\section*{Variance inflation from adjusting a white-noise process}

\subsection*{Model and conventions}

A tool processes runs $n=1,2,\dots$ In run $n$ it receives a recipe setting $u_n$, and metrology returns the reading
\begin{equation}\label{eq:plant}
y_n=a+b\,u_n+e_n .
\end{equation}
The intercept $a$ and the process gain $b\neq0$ are constant. The disturbance $e_n$ is white noise: it has mean zero, variance $s^2>0$ and no correlation between different runs.

The controller works with a model gain $b_0$ of the same sign as $b$. It estimates the intercept by an exponentially weighted moving average (EWMA) with weight $0<L\le1$, and it picks the next setting so that its model predicts the target $T$:
\begin{equation}\label{eq:ewma}
\hat a_n=L\,(y_n-b_0u_n)+(1-L)\,\hat a_{n-1},\qquad
u_{n+1}=\frac{T-\hat a_n}{b_0}.
\end{equation}
The loop has zero delay, meaning that the reading of run $n$ determines the setting of run $n+1$. The starting estimate $\hat a_0$ is a fixed number, and $u_1=(T-\hat a_0)/b_0$. The uncontrolled process has its recipe frozen at $u_1$, which corresponds to $L=0$; its output variance is $s^2$.

Define the output error $x_n=y_n-T$ and the setting error $\mu_n=a+bu_n-T$. Equation~\eqref{eq:plant} becomes
\begin{equation}\label{eq:split}
x_n=\mu_n+e_n ,
\end{equation}
and $d=\mu_1$ is the initial offset. A steady value is the limit for $n\to\infty$.

\subsection*{Problem 1. Reduce the loop to one recursion}

Show that $L$, $b$ and $b_0$ enter the evolution of the setting error through a single effective gain.

\paragraph{Solution.}
The control law gives $\hat a_{n-1}=T-b_0u_n$. Inserting this in the EWMA update yields
\begin{equation}
\hat a_n-\hat a_{n-1}=L\,(y_n-b_0u_n-\hat a_{n-1})=L\,x_n ,
\end{equation}
so the setting changes by $u_{n+1}-u_n=-Lx_n/b_0$. The process multiplies this change by its own gain $b$. With
\begin{equation}\label{eq:gain}
k=\frac{Lb}{b_0},\qquad q=1-k ,
\end{equation}
and with \eqref{eq:split}, the setting error obeys
\begin{equation}\label{eq:rec}
\mu_{n+1}=\mu_n-k\,x_n=q\,\mu_n-k\,e_n .
\end{equation}
Each adjustment subtracts the fraction $k$ of the existing setting error. It also writes the noise of the last run, multiplied by $-k$, into the next recipe.

\subsection*{Problem 2. Follow the loop from switch-on}

Find the mean and variance of $\mu_n$, and the range of $k$ in which they settle.

\paragraph{Solution.}
Repeated use of \eqref{eq:rec} gives
\begin{equation}\label{eq:sol}
\mu_n=q^{\,n-1}d-k\sum_{j=0}^{n-2}q^{\,j}e_{n-1-j},
\end{equation}
where the sum is empty for $n=1$ and $q^0=1$ also for $q=0$. The noise has mean zero, and the variances of uncorrelated terms add. Hence
\begin{equation}\label{eq:moments}
\mathrm{E}[\mu_n]=q^{\,n-1}d,\qquad
\mathrm{Var}(\mu_n)=k^2s^2\sum_{j=0}^{n-2}q^{2j}.
\end{equation}
For $k\ge2$ every term of the sum is at least 1, and the variance grows without bound. For $0<k<2$ we have $|q|<1$, so the mean decays to zero and the geometric series converges. Since $1-q^2=k(2-k)$,
\begin{equation}\label{eq:V}
\mathrm{Var}(\mu_n)=V\left(1-q^{2(n-1)}\right),\qquad
V=\frac{k\,s^2}{2-k}.
\end{equation}
The quantity $V$ is the steady variance that the controller puts into the recipe, expressed in output units. The remaining problems take $0<k<2$.

\subsection*{Problem 3. Obtain the steady output variance}

Find the steady variance $\sigma_x^2$ of the readings and examine $k=1$. Then find the largest gain for which $\sigma_x^2$ exceeds $s^2$ by no more than a fraction $\eta$.

\paragraph{Solution.}
By \eqref{eq:sol}, $\mu_n$ is built from the noise of runs before $n$, so it is uncorrelated with $e_n$. The variances of the two terms in \eqref{eq:split} therefore add:
\begin{equation}\label{eq:main}
\boxed{\;\sigma_x^2=s^2+V=\frac{2s^2}{2-k}\;}
\end{equation}
This holds for white noise about a constant level, a linear process, zero delay and $0<k<2$. The inflation factor $2/(2-k)$ rises monotonically from 1 as $k\to0$ and diverges as $k\to2$. Every gain in this range thus gives a larger steady variance than the frozen recipe.

At $k=1$ the recursion reduces to $\mu_{n+1}=-e_n$, so
\begin{equation}
x_{n+1}=e_{n+1}-e_n .
\end{equation}
From the second run on, each reading carries its own noise and the reversed noise of its predecessor. The variance is $2s^2$, double the uncontrolled value.

Solving $2/(2-k)\le1+\eta$ for the gain gives the variance budget
\begin{equation}\label{eq:budget}
k\le\frac{2\eta}{1+\eta},\qquad\text{that is,}\qquad
L\le\frac{b_0}{b}\,\frac{2\eta}{1+\eta}.
\end{equation}

\subsection*{Problem 4. Recognize the inflation in the readings}

Find the steady autocorrelation $\rho_j$ of the readings at lag $j\ge1$, and use it to recover $s^2$ while the loop is running.

\paragraph{Solution.}
By \eqref{eq:split} and \eqref{eq:rec}, $x_{n+j}$ equals $q^{\,j-1}\mu_{n+1}$ plus noise from runs after $n$, and that noise is uncorrelated with $x_n$. Use $\mu_{n+1}=\mu_n-kx_n$ and the steady value $\mathrm{Cov}(x_n,\mu_n)=V$:
\begin{equation}
\mathrm{Cov}(x_n,x_{n+j})=q^{\,j-1}\left(V-k\sigma_x^2\right)
=-\,q^{\,j-1}\frac{k\,s^2}{2-k}.
\end{equation}
Division by \eqref{eq:main} gives
\begin{equation}\label{eq:rho}
\rho_j=-\frac{k}{2}\,(1-k)^{j-1}.
\end{equation}
Consecutive readings are negatively correlated, with $\rho_1=-k/2$. Under the premises of the model, the variance and the lag-one autocorrelation of the controlled process therefore determine both the effective gain and the uncontrolled variance:
\begin{equation}
k=-2\rho_1,\qquad s^2=(1+\rho_1)\,\sigma_x^2 .
\end{equation}

\subsection*{Problem 5. Separate the wafer from the gauge}

Let $e_n=p_n+w_n$, where $p_n$ is process noise and $w_n$ is measurement error. Both are white with mean zero, they are uncorrelated with each other at all lags, and their variances are $s_p^2$ and $s_m^2$. Find the steady variance of the true error on the wafer, $z_n=x_n-w_n$.

\paragraph{Solution.}
The controller acts on the readings, so \eqref{eq:V} applies with $s^2=s_p^2+s_m^2$. The true error is $z_n=\mu_n+p_n$, and its two terms are uncorrelated. Therefore
\begin{equation}\label{eq:true}
\sigma_z^2=s_p^2+\frac{k}{2-k}\left(s_p^2+s_m^2\right).
\end{equation}
With a frozen recipe the wafer variance is $s_p^2$, independent of the gauge. Feedback transfers measurement error to the wafer: at $k=1$ the wafer variance is $2s_p^2+s_m^2$, which is more than double the uncontrolled value whenever $s_m>0$.

\subsection*{Problem 6. Weigh the inflation against an initial offset}

A campaign of $N\ge2$ runs starts with offset $d$. Find the mean square true error averaged over the campaign, and the condition under which control reduces it.

\paragraph{Solution.}
Adding the squared mean from \eqref{eq:moments} to the variance \eqref{eq:V} gives
\begin{equation}
\mathrm{E}[\mu_n^2]=q^{2(n-1)}d^2+\left(1-q^{2(n-1)}\right)V .
\end{equation}
The campaign average of $q^{2(n-1)}$ is
\begin{equation}
G=\frac1N\sum_{n=1}^{N}q^{2(n-1)}=\frac{1-(1-k)^{2N}}{N\,k\,(2-k)},
\end{equation}
and $0<G<1$ because the first term of the sum is 1 and the others are smaller. The campaign mean square error is then
\begin{equation}\label{eq:J}
J=\frac1N\sum_{n=1}^{N}\mathrm{E}[z_n^2]=s_p^2+G\,d^2+(1-G)\,V .
\end{equation}
A frozen recipe gives $J_0=s_p^2+d^2$, so $J-J_0=(1-G)(V-d^2)$. Control reduces the error when $V<d^2$, which is equivalent to
\begin{equation}\label{eq:even}
k<\frac{2d^2}{d^2+s^2}.
\end{equation}
This threshold does not depend on $N$. For a centered recipe, $d=0$, no positive gain satisfies it.

\subsection*{Problem 7. Oxide etch depth in a fresh HF bath}

An EWMA controller is switched on for a fresh HF bath that etches silicon dioxide to a target depth $T=30$~nm, with tolerance $\pm\Delta$ and $\Delta=1.2$~nm. The setting is the immersion time. Each run etches one wafer, which is measured before the next is immersed.

The bath is a model system, and all results below are those of the model. Its assumed parameters are a constant etch rate $b=0.5$~nm/s, a constant intercept $a=2$~nm, process noise $s_p=0.4$~nm and measurement error $s_m=0.3$~nm. All noise terms are taken to be independent and Gaussian, with variances that do not depend on the immersion time. The controller uses an assumed model rate $b_0=0.4$~nm/s.

\begin{enumerate}
\item[(a)] For $L=0.2$, $0.4$, $0.8$ and $1$, find the steady scatter and the fraction of wafers out of tolerance. Compare with a frozen, centered recipe.
\item[(b)] Find the largest weight that keeps the variance of the readings within $10\,\%$ of its uncontrolled value.
\item[(c)] The first immersion lasts $58$~s. Find the weight that minimizes $J$ over $N=50$ wafers.
\end{enumerate}

\paragraph{Solution.}
(a) The uncontrolled readings have standard deviation $s=(s_p^2+s_m^2)^{1/2}=0.500$~nm, and \eqref{eq:gain} gives $k=1.25\,L$. The largest weight gives $k=1.25<2$, so all four loops settle. The true depth error is a linear combination of independent Gaussian variables, and its steady mean is zero. The fraction out of tolerance is therefore
\begin{equation}\label{eq:P}
P=\operatorname{erfc}\!\left(\frac{\Delta}{\sqrt2\,\sigma_z}\right).
\end{equation}
Equations \eqref{eq:main}, \eqref{eq:rho}, \eqref{eq:true} and \eqref{eq:P} give the following values; the first row is the frozen, centered recipe.

\begin{center}
\begin{tabular}{ccccccc}
\hline
$L$ & $k$ & $\sigma_x^2/s^2$ & $\sigma_x$ (nm) & $\rho_1$ & $\sigma_z$ (nm) & $P$ (\%)\\
\hline
0 & 0 & 1 & 0.500 & 0 & 0.400 & 0.270\\
0.2 & 0.25 & 1.14 & 0.535 & $-0.125$ & 0.442 & 0.668\\
0.4 & 0.50 & 1.33 & 0.577 & $-0.250$ & 0.493 & 1.50\\
0.8 & 1.00 & 2 & 0.707 & $-0.500$ & 0.640 & 6.09\\
1 & 1.25 & 2.67 & 0.816 & $-0.625$ & 0.759 & 11.4\\
\hline
\end{tabular}
\end{center}

Because the controller underestimates the etch rate, $k=1$ is reached at $L=0.8$. There the immersion time fluctuates with standard deviation $\sqrt V/b=1$~s although the bath is constant. The variance of the readings doubles, the variance of the true depth grows by a factor of 2.56, and the fraction out of tolerance rises from $0.270\,\%$ to $6.09\,\%$.

(b) The budget \eqref{eq:budget} requires $k\le0.182$, or $L\le0.145$.

(c) The initial offset is $d=a+bu_1-T=1$~nm. Condition \eqref{eq:even} becomes $k<1.60$, which every weight $0<L\le1$ satisfies. Numerical minimization of \eqref{eq:J} over these weights gives $k=0.247$, or $L=0.197$. The root mean square depth error $\sqrt J$ is then 0.490~nm, against 0.652~nm at $k=1$ and 1.08~nm with the recipe frozen at its initial offset.

The best campaign weight exceeds the limit found in (b). It removes the initial offset faster than that limit would allow, and in exchange it leaves the steady variance of the etch depth readings at $2/(2-k)=1.14$ times the uncontrolled value.

The campaign error $\sqrt J$ falls steeply from 1.08 nm as the weight increases, passes through its minimum at $L=0.197$, and then rises just above the steady scatter $\sigma_z$, which grows with $L$ from the value $s_p=0.4$ nm of a frozen, centered recipe. Both curves are drawn for the model bath with $k=1.25\,L$, and the campaign has $N=50$ wafers and initial offset $d=1$ nm. Small weights leave the offset in place for too many runs, while large weights write more noise into the recipe.

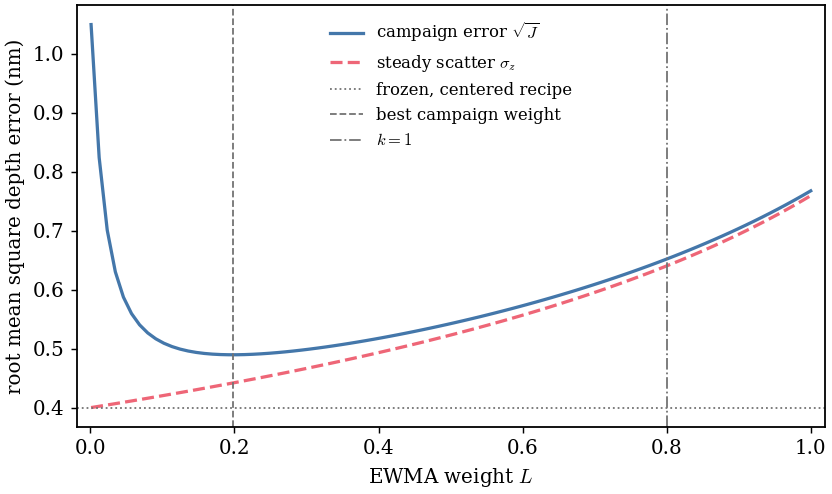

